APPENDIX. ARRHENIUS EQUIVALENCE OF DISTRIBUTED CYCLING TIME

A memory cell that is cycled collects damage in its tunnel oxide during each cycle and loses part of it during the rests between cycles. This appendix derives the time over which a fixed number of cycles must be spread at a high temperature Th to leave the same damage as the same number of cycles spread over a longer time in the field at Tf.

Conventions. One cycle is one erase followed by one program operation. Cycles are treated as instantaneous, and each is followed by a rest. Temperatures are absolute, kB is the Boltzmann constant, ln is the natural logarithm, and

a(T) = exp[−Ea/(kB T)]

is the Arrhenius factor of the recovery, with Ea > 0. The subscripts f and h mark the field and the hot test, with Th > Tf. Damage is compared at the end of the last rest. The damage added by a cycle and the prefactors of the recovery rates do not depend on temperature.

PROBLEM 1. ONE REST

A damage D0 is present at the start of a rest of length u. It recovers by first-order kinetics, dD/dt = −r(T) D, with r(T) = ν a(T) and a constant prefactor ν. Find the damage at the end of the rest, and the length uh at Th that has the same effect as a rest of length uf at Tf.

Solution. At constant temperature the equation separates:

dD/D = −r(T) dt, so D(u) = D0 exp[−ν a(T) u].

The temperature and the length of the rest enter through the product a(T) u. Two rests leave the same fraction of D0 if and only if these products agree:

a(Th) uh = a(Tf) uf.

Division by a(Th) gives

uh = uf a(Tf)/a(Th) = uf exp[−(Ea/kB)(1/Tf − 1/Th)].

Since Th > Tf, the bracket (1/Tf − 1/Th) is positive and uh < uf. It is convenient to define the acceleration factor

A = exp[(Ea/kB)(1/Tf − 1/Th)] > 1,

so that uh = uf/A. The prefactor ν has cancelled: the conversion requires Ea and the two temperatures, but not the absolute recovery rate.

PROBLEM 2. A TRAIN OF EQUAL CYCLES

Start from an undamaged cell. Apply n cycles, each of which adds the damage δ and is followed by a rest t/n, so that the train spans the time t. Recovery follows Problem 1. Find the damage Dn after the last rest, and convert the train from Tf to Th.

Solution. Let x = ν a(T) t. Each rest multiplies the damage present by q = exp(−x/n). The contribution of the last cycle passes through one rest, that of the cycle before it through two, and that of the first cycle through n. Because the kinetics are linear, the contributions add:

Dn = δ (q + q² + … + qⁿ) = δ q (1 − qⁿ)/(1 − q).

With qⁿ = exp(−x) and q/(1 − q) = 1/(1/q − 1), this becomes

Dn = δ [1 − exp(−x)]/[exp(x/n) − 1].

For given n and δ, the damage depends on temperature and time through x alone. The hot train therefore reproduces the field train when ν a(Th) th = ν a(Tf) tf, that is, when

th = tf exp[−(Ea/kB)(1/Tf − 1/Th)] = tf/A.

Two further consequences follow.

First, the agreement extends to the whole history. The damage after the rest that follows cycle number m is δ(q + … + qᵐ), and q is the same in both trains. The two cells thus agree after every rest, and not merely after the last one.

Second, the number of cycles has to be kept. At fixed x and δ, the denominator exp(x/n) − 1 falls as n rises, so Dn grows with n. A hot train with fewer cycles leaves less damage even when its duration is th.

PROBLEM 3. THE FRACTION THAT SURVIVES

Let Sn = Dn/(nδ) be the fraction of all generated damage that remains. Find its limit S for many cycles at fixed x, bound the difference between S and Sn, and show how S depends on x.

Solution. Put z = x/n. The result of Problem 2 can be written

Sn = {[1 − exp(−x)]/x} · z/[exp(z) − 1].

As n → ∞, z → 0 and the last factor tends to 1. Hence

S(x) = [1 − exp(−x)]/x.

To bound the difference, show that for z > 0

1 − z/2 < z/[exp(z) − 1] < 1.

The upper bound follows from exp(z) − 1 > z. For the lower bound, consider

f(z) = z − (1 − z/2)[exp(z) − 1].

Here f(0) = 0 and f′(z) = [1 + (z − 1) exp(z)]/2. This derivative vanishes at z = 0, and its own derivative is z exp(z)/2 > 0. So f′ and f are positive for z > 0, and division of f(z) > 0 by exp(z) − 1 gives the lower bound.

Multiplication of the bounds by S(x), with z = x/n, yields

0 < S − Sn < S(x) x/(2n) = [1 − exp(−x)]/(2n) < 1/(2n).

The bound 1/(2n) holds for every positive x, whether recovery is slow or fast.

The dependence on x is seen from the integral form

S(x) = ∫₀¹ exp(−xs) ds.

The integrand falls with x for every s > 0, so S decreases strictly, from 1 at x → 0 towards 0 at x → ∞. A longer span or a higher temperature raises x and lowers the surviving damage. Cycling at Tf in less than the field time therefore overstates the field damage, as long as the damage per cycle is the same.

PROBLEM 4. MANY RECOVERY RATES, ONE ACTIVATION ENERGY

Let the defects share the activation energy Ea but differ in their prefactors. Each cycle generates equal damage per interval of ln ν between ν1 and ν2, and none outside. Find the surviving fraction P in the limit of many cycles, and show that the conversion of time is unchanged.

Solution. A defect with prefactor ν has x = ν a(T) t. Average S(x) over ln ν, with the width L = ln(ν2/ν1). At fixed T and t, d(ln ν) = dx/x, so

P = (1/L) ∫ S(x) dx/x, taken from x1 to x2,

x1 = ν1 a(T) t, x2 = ν2 a(T) t.

The integrand is [1 − exp(−x)]/x². Integration by parts gives the antiderivative −S(x) − E1(x), where

E1(x) = ∫ exp(−y) dy/y, taken from x to ∞.

Therefore

P = [S(x1) − S(x2) + E1(x1) − E1(x2)]/L.

Temperature and time occur in x1 and x2 through the product a(T) t. The choice th = tf/A preserves both limits, and with them P. A spread of prefactors thus changes the amount of recovery but leaves the conversion of time as it was.

The form of the recovery in time follows by differentiation. A change of ln t shifts ln x1 and ln x2 equally, so

dP/d(ln t) = [S(x2) − S(x1)]/L.

This is negative because S decreases and x2 > x1. When x1 ≪ 1 and x2 ≫ 1, S(x1) is close to 1 and S(x2) is close to 0. The slope is then close to −1/L: in this range the surviving fraction falls nearly linearly with the logarithm of the cycling time.

PROBLEM 5. GENERAL KINETICS AND UNEVEN SCHEDULES

Describe the cell by a state X, which may contain several kinds of recoverable damage as well as permanent damage. Between cycles

dX/dt = a(T) G(X),

and cycle number i changes X to J(X). Neither G nor J depends on temperature, and G is such that the equation has a unique solution through each state reached. The cycles may be unevenly spaced, and the field temperature may vary. Find the equivalent hot schedule.

Solution. Introduce a recovery clock

τ(t) = ∫₀ᵗ a(T(t′)) dt′.

Since dτ = a(T) dt, the equation between cycles becomes

dX/dτ = G(X),

in which temperature no longer appears. Let the cycles in the field occur at clock readings τi, and let the clock end at τf. Two cells that start in the same state and receive their cycles at the same readings solve the same equation between the same jumps. By uniqueness they agree after each cycle and at the end.

At constant Th the clock reads a(Th) t. The equivalent schedule therefore places cycle i at the time τi/a(Th) and ends at

th = τf/a(Th).

For a constant field temperature, τf = a(Tf) tf, and once more

th = tf exp[−(Ea/kB)(1/Tf − 1/Th)].

In that case every rest is divided by the same factor A. Uneven spacing is allowed, provided the hot schedule is the field schedule drawn to a smaller scale. A final storage period in the field belongs to the schedule and is divided by A as well.

As a nonlinear example, take second-order recovery, dX/dt = −b a(T) X², with constant b. A rest u turns X into X/[1 + b a(T) u X]. Apply two cycles, each adding δ and followed by a rest t/2, and put p = b a(T) t δ. After the first rest, X = 2δ/(2 + p). The second cycle raises this to δ(4 + p)/(2 + p), and the second rest gives

X = 2δ (4 + p)/(p² + 6p + 4).

For p = 0 this is 2δ, the damage without recovery. Time and temperature enter through a(T) t, although the contributions of the two cycles no longer add independently.

PROBLEM 6. WHY ONE ACTIVATION ENERGY IS REQUIRED

Let two populations of defects recover by first-order kinetics with activation energies E1 > E2. Can one hot time reproduce the field damage of both?

Solution. Problem 2 applies to each population separately and demands the times

th1 = tf exp[−(E1/kB)(1/Tf − 1/Th)],

th2 = tf exp[−(E2/kB)(1/Tf − 1/Th)].

Their ratio is

th1/th2 = exp[−((E1 − E2)/kB)(1/Tf − 1/Th)] < 1.

The times differ, so no single hot time matches both populations.

The sum of the two contributions can still be matched. At th1 the first population has its field value, while the second has recovered too little, so the sum is too large. At th2 the second has its field value, while the first has recovered too much, so the sum is too small. The sum falls continuously and strictly with time, and it equals the field value at one time between th1 and th2. This time depends on the weights and rates of the populations, which the single-energy conversion does not need.

For a model example take Tf = 313 K, Th = 358 K, E1 = 1.1 eV and an assumed E2 = 0.8 eV. Assume further that the populations generate equal damage, that both have x = 1 in the field, and that the cycles are many. Then

th1/tf = 0.00594,
th2/tf = 0.0240,
matched sum at th/tf = 0.0108.

In the field, each population retains the fraction S(1) = 0.632. At the matched time, the first retains 0.459 and the second 0.805. Equal total damage here conceals two unequal parts.

PROBLEM 7. NOR CODE MEMORY AT 313 K

A model NOR code memory receives 1000 evenly spaced cycles during 3650 days at 313 K. Its recovery has the single activation energy 1.1 eV. The test is to run at 358 K with the same number of cycles and the same damage per cycle.

(a) Find the duration of the test and the spacing of its cycles.
(b) Find the temperature at which the test would take 100 hours.
(c) Find the effect on the duration of raising Ea by 0.1 eV.
(d) For a spread of prefactors as in Problem 4, with assumed limits ν1 = 10⁸ s⁻¹ and ν2 = 10¹² s⁻¹, compare the surviving damage in the field, in the hot test, and in a test of the same duration left at 313 K.

Solution. (a) The exponent is

(Ea/kB)(1/Tf − 1/Th) = 5.13,

and the acceleration factor is A = 168. The field time of 87600 hours becomes

th = tf/A = 520 hours.

The spacing of the cycles shrinks by the same factor, from 3.65 days to 31.2 minutes. An assumed cycle duration of 2 s fits into this interval, of which it takes 0.107 percent.

(b) Take the logarithm of th = tf exp[−(Ea/kB)(1/Tf − 1/Th)] and solve for Th:

1/Th = 1/Tf − (kB/Ea) ln(tf/th).

A positive temperature exists if ln(tf/th) < Ea/(kB Tf). Here the left side is 6.78 and the right side is 40.8, so the condition is met. The result is Th = 375.4 K. Use of this temperature requires that the damage per cycle and the single activation energy remain unchanged up to it.

(c) At fixed temperatures, an increase ΔE of the activation energy multiplies the hot time by

exp[−(ΔE/kB)(1/Tf − 1/Th)] = 0.627.

The duration falls from 520 to 326 hours. The direction of an error follows from this. If the true energy exceeds the one used, the calculated test is too long, the cell recovers more than in the field, and the test understates the field damage. If the true energy is lower than the one used, the test overstates it.

(d) In the field, x1 = 0.0613 and x2 = 613. The formula of Problem 4 gives the surviving fractions

field, 313 K, 87600 hours: P = 0.352,
hot test, 358 K, 520 hours: P = 0.352,
unheated test, 313 K, 520 hours: P = 0.876.

The first two agree because a(T) t is the same. The unheated test leaves 2.49 times the recoverable damage of the field. By Problem 3, the use of the many-cycle limit changes each fraction by less than 1/(2n) = 5.00 × 10⁻⁴, since the bound holds for every prefactor and hence for the average.

How long must the cycling last at each temperature for the surviving fraction to fall to its field value? The figure shows P in the many-cycle limit against the cycling time at Tf = 313 K and Th = 358 K, with Ea = 1.1 eV and the prefactor limits ν1 and ν2 of (d) held fixed. On the logarithmic time axis the two curves have the same shape and are displaced by the factor A = 168, so that the hot curve reaches the field value at 520 hours and the other at 87600 hours.

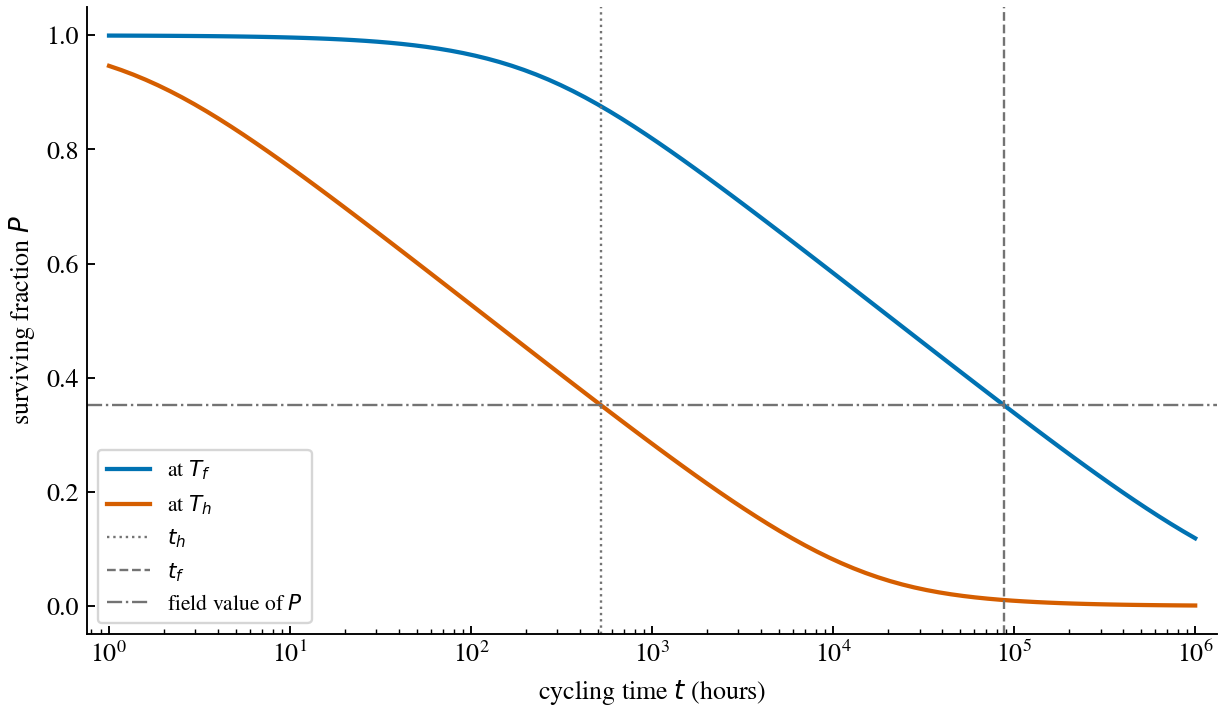

The fractions in (d) depend on the assumed prefactors; the duration in (a) does not. For this model memory, 1000 cycles spread evenly over 520 hours at 358 K reproduce the damage of 1000 cycles spread evenly over 3650 days at 313 K.